# When does a nanopore fill? Stability limit and equilibrium pressure

A porous organosilicate low-k film is exposed to toluene vapour. The question is: **at which relative pressure $p/p_0$ are a liquid-filled pore and a pore lined with a liquid film in equilibrium?** The attempt below answers it wrongly. It finds the pressure at which the film loses stability, which answers a different question.

## Model and conventions

The pore is a long, rigid cylinder of radius $a$. Its wall carries a liquid film of uniform thickness $h$, with $0<h<a$. The numbers belong to a model of this setting, with assumed liquid properties.

| Quantity | Value | Status |
|---|---|---|
| Pore diameter $2a$ | 4 nm | given |
| Temperature $T$ | 300 K | given |
| Surface tension $\gamma$ | 0.03 N/m | assumed |
| Liquid molar volume $V_m$ | 100 cm³/mol | assumed |
| Hamaker parameter $A$ | 5 × 10⁻²⁰ J | assumed |

The premises are:

- The vapour is ideal, and $p_0$ is its saturation pressure over flat bulk liquid.
- The liquid is incompressible, and $\gamma$ does not depend on curvature.
- The disjoining pressure is that of a flat wetting film, $\Pi(h)=A/(6\pi h^3)$ with $A>0$, and is applied at every $h$ up to $a$. A positive $\Pi$ favours thickening.
- The work of the gas pressure difference $p_0-p$ is left out.

The symbol $R$ denotes the gas constant. Undersaturation is expressed as a positive pressure,

$$S=\frac{RT}{V_m}\ln\frac{p_0}{p}.$$

This is the work needed per volume of liquid taken from the vapour. A larger $S$ means a lower vapour pressure.

## Wrong attempt

**This attempt is wrong. Its final answer must not be used as the equilibrium pressure.**

**Line 1.** A film in balance with the vapour satisfies

$$S=F(h),\qquad F(h)=\frac{A}{6\pi h^3}+\frac{\gamma}{a-h}.$$

**Line 2.** The film loses stability where $F'(h)=0$:

$$\frac{A}{2\pi h^4}=\frac{\gamma}{(a-h)^2}.$$

**Line 3.** With $b=\sqrt{2\pi\gamma/A}$, the positive root gives $a-h=bh^2$, hence

$$h_c=\frac{\sqrt{1+4ab}-1}{2b}.$$

**Line 4.** At $h_c$ the film gives way to the filled pore. The two states are therefore in equilibrium there, and the equilibrium value of $S$ is $F(h_c)$.

**Line 5.** The equilibrium relative pressure is therefore

$$\frac{p}{p_0}=\exp\left[-\frac{V_m}{RT}\left(\frac{A}{6\pi h_c^3}+\frac{\gamma}{a-h_c}\right)\right].$$

For the model pore, $h_c$ = 0.790 nm and $F(h_c)$ = 30.2 MPa. The wrong answer is $p/p_0$ = 0.298.

## The symptom

Two states in equilibrium at fixed temperature and chemical potential have equal grand potentials. Let $\Omega(h)$ be the grand potential per pore length. Thickening the film by $dh$ adds a liquid volume $2\pi(a-h)\,dh$ per length and removes a surface area $2\pi\,dh$ per length. Thus

$$\frac{d\Omega}{dh}=2\pi(a-h)\,[S-F(h)].$$

The function $F$ diverges at both ends of $0<h<a$. Its derivative,

$$F'(h)=\frac{\gamma}{(a-h)^2}-\frac{A}{2\pi h^4},$$

increases strictly with $h$, so $F$ has a single minimum, at $h_c$. Now set $S=S_c=F(h_c)$, as the attempt does. Then $S_c-F(h)$ is negative at every thickness except $h_c$, where it vanishes. The grand potential falls all the way from the film at $h_c$ to the filled pore.

The two states therefore cannot have equal grand potentials. The film lies higher, and the claimed equilibrium contradicts itself.

## The faulty line

Lines 1 to 3 are sound. **Line 4 is faulty.** It replaces the condition for equilibrium between two states,

$$\Omega_{\text{film}}=\Omega_{\text{full}},$$

with the condition that one of them ceases to be a local minimum,

$$\frac{d\Omega}{dh}=0\quad\text{and}\quad\frac{d^2\Omega}{dh^2}=0.$$

The second condition examines the neighbourhood of the film and contains no information about the filled pore.

## Mended derivation

### Step 1: what the stability limit means

At a stationary thickness, $S=F(h)$ and

$$\frac{d^2\Omega}{dh^2}=-2\pi(a-h)F'(h).$$

For $S>S_c$ there are two stationary thicknesses. The thinner one has $F'<0$ and is a local minimum, the metastable or stable film. The thicker one has $F'>0$ and is a maximum, the barrier to uniform filling. At $S=S_c$ they merge. For $S<S_c$ no stationary film remains, and $\Omega$ falls with $h$ until the pore is full.

The **spontaneous filling limit** is therefore

$$\boxed{\ln\frac{p_c}{p_0}=-\frac{V_m}{RT}\left[\frac{A}{6\pi h_c^3}+\frac{\gamma}{a-h_c}\right]}$$

Above $p_c$ a uniform film fills the pore without a barrier. The formula in line 5 is correct for this pressure, and its value is $p_c/p_0$ = 0.298.

Small axisymmetric undulations along the pore do not move this limit. A slope $dh/dz$ multiplies the local surface area by $\sqrt{1+(dh/dz)^2}\ge1$, so it cannot lower the energy below the sum of the local values $\Omega(h)$.

### Step 2: compare the film with the filled pore

Define the excess of the lined state per pore length as

$$W(h)=\Omega(h)-\Omega_{\text{full}}=\int_h^a 2\pi(a-x)\,[F(x)-S]\,dx.$$

The disjoining part requires the integral

$$\int_h^a\frac{a-x}{x^3}\,dx=\frac{a}{2h^2}-\frac1h+\frac1{2a}=\frac{(a-h)^2}{2ah^2}.$$

With it,

$$W(h)=2\pi\gamma(a-h)+\frac{A(a-h)^2}{6ah^2}-\pi S(a-h)^2.$$

The terms are the energy of the liquid surface, the wall attraction still to be gained by filling, and the work of drawing the missing liquid from the undersaturated vapour.

At the stability limit, $S=S_c$ and $A(a-h_c)^2=2\pi\gamma h_c^4$. Substitution gives

$$W_c=\pi\gamma(a-h_c)\left(1-\frac{h_c}{3a}\right)>0.$$

This puts a size on the symptom. The wrong attempt requires zero, whereas the model gives 23.9 $k_BT$ per nanometre of pore.

### Step 3: impose equilibrium

Setting $W(h_e)=0$ gives

$$S_e=\frac{2\gamma}{a-h_e}+\frac{A}{6\pi ah_e^2}.$$

The film must also be in balance with the vapour:

$$S_e=\frac{A}{6\pi h_e^3}+\frac{\gamma}{a-h_e}.$$

Subtracting one expression from the other leaves

$$\frac{\gamma}{a-h_e}=\frac{A(a-h_e)}{6\pi ah_e^3},$$

or, in terms of $b$,

$$\boxed{(a-h_e)^2=3ab^2h_e^3}$$

On $0<h_e<a$ the left side decreases and the right side increases, so there is one root. Since $3a>h_e$, this root satisfies $(a-h_e)^2>b^2h_e^4$. That is the condition $F'(h_e)<0$, so the root is a locally stable film and $h_e<h_c$.

The **equilibrium filling pressure** is

$$\boxed{\ln\frac{p_e}{p_0}=-\frac{V_m}{RT}\left[\frac{2\gamma}{a-h_e}+\frac{A}{6\pi ah_e^2}\right]}$$

Because $F$ decreases between $h_e$ and $h_c$, $S_e>S_c$ and hence $p_e<p_c$.

Step 2 compares the film with the filled pore, and the figure plots its excess $W(h)$, divided by $k_BT$, for the model pore of diameter 4 nm at 300 K, with $S$ held at $S_c$ and at $S_e$. At $S_c$ the curve falls all the way to the filled pore and is level at $h_c$, where it still lies above zero. At $S_e$ it has a local minimum at $h_e$ that just touches zero, and a barrier separates this film from the filled pore.

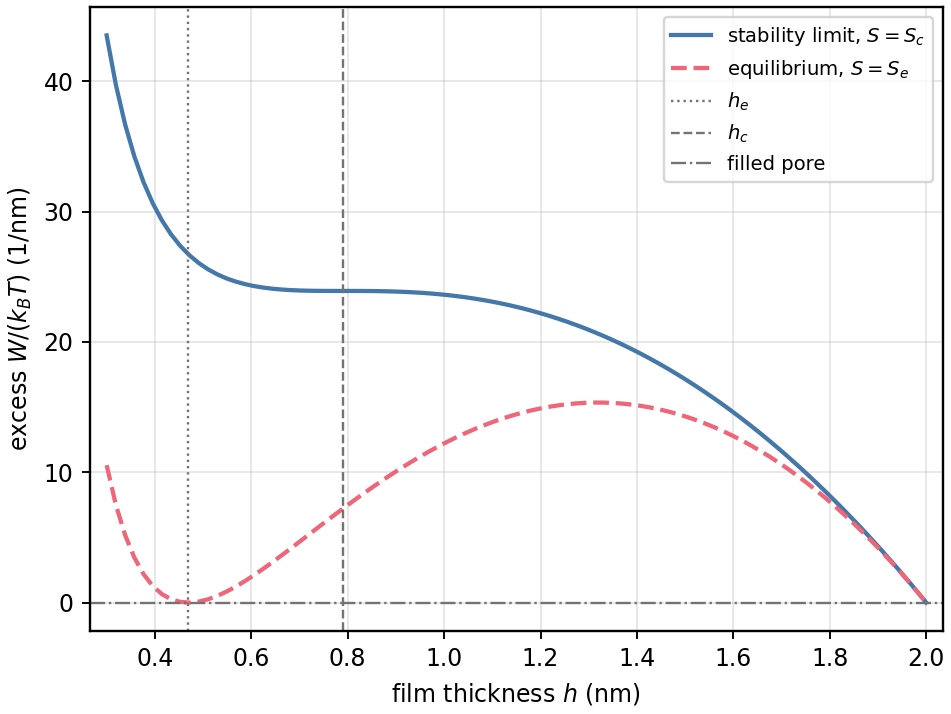

## Size of the error

| Quantity | Stability limit | Equilibrium |
|---|---|---|
| Film thickness | 0.790 nm | 0.470 nm |
| $S$ | 30.2 MPa | 45.2 MPa |
| $p/p_0$ | 0.298 | 0.163 |

The wrong attempt gives 0.298 where the equilibrium value is 0.163. It overestimates the equilibrium pressure by a factor of 1.83, an error of 82.8 %. These figures are results of the model with its assumed liquid properties.

The slip also reverses a process decision. Let the chamber be held at $p/p_0$ = 0.22, which lies between the two limits. The wrong attempt declares the lined pore to be the equilibrium state. Solving $S=F(h)$ on the stable branch gives a film of 0.535 nm, and its excess is $W$ = 12.7 $k_BT$ per nanometre. The excess is positive, so the filled pore is the equilibrium state and the film is metastable.

The history of the pore then matters:

- **Lined pore without a meniscus.** The film is a local minimum of $\Omega$. Uniform filling has to cross the barrier at the thicker stationary thickness.
- **Filled pore with a meniscus at an open end.** If the meniscus recedes by $dz$ with its shape unchanged, a length $dz$ changes from filled to lined, and the grand potential changes by $W\,dz$. With $W>0$, recession costs energy and the pore stays filled.

Along the stable film branch $\partial\Omega/\partial h=0$, so

$$\frac{dW}{dS}=-\pi(a-h)^2<0.$$

Lowering the vapour pressure raises $S$ and reduces $W$, which reaches zero at $p_e$. Below $p_e$ recession lowers the grand potential. To empty this pore by recession, the pressure must therefore be taken below $p_e$; going below $p_c$ does not suffice.

## How the error depends on pore size

Write $u=h_e/a$ and $v=h_c/a$. The conditions $3(ab)^2u^3=(1-u)^2$ and $ab\,v^2=1-v$ turn the two results into

$$\frac{aS_e}{\gamma}=\frac{2-u}{(1-u)^2},\qquad \frac{aS_c}{\gamma}=\frac{3-2v}{3(1-v)^2}.$$

As $ab\to\infty$, both $u$ and $v$ tend to zero, so $S_e\to2\gamma/a$ and $S_c\to\gamma/a$ to leading order. The slip then halves the magnitude of $\ln(p/p_0)$. In the model pore the ratio $S_e/S_c$ is 1.50.

The two questions thus need two tests. For spontaneous filling, find where the film's local minimum disappears. For equilibrium, equate the grand potentials of the lined and filled pores.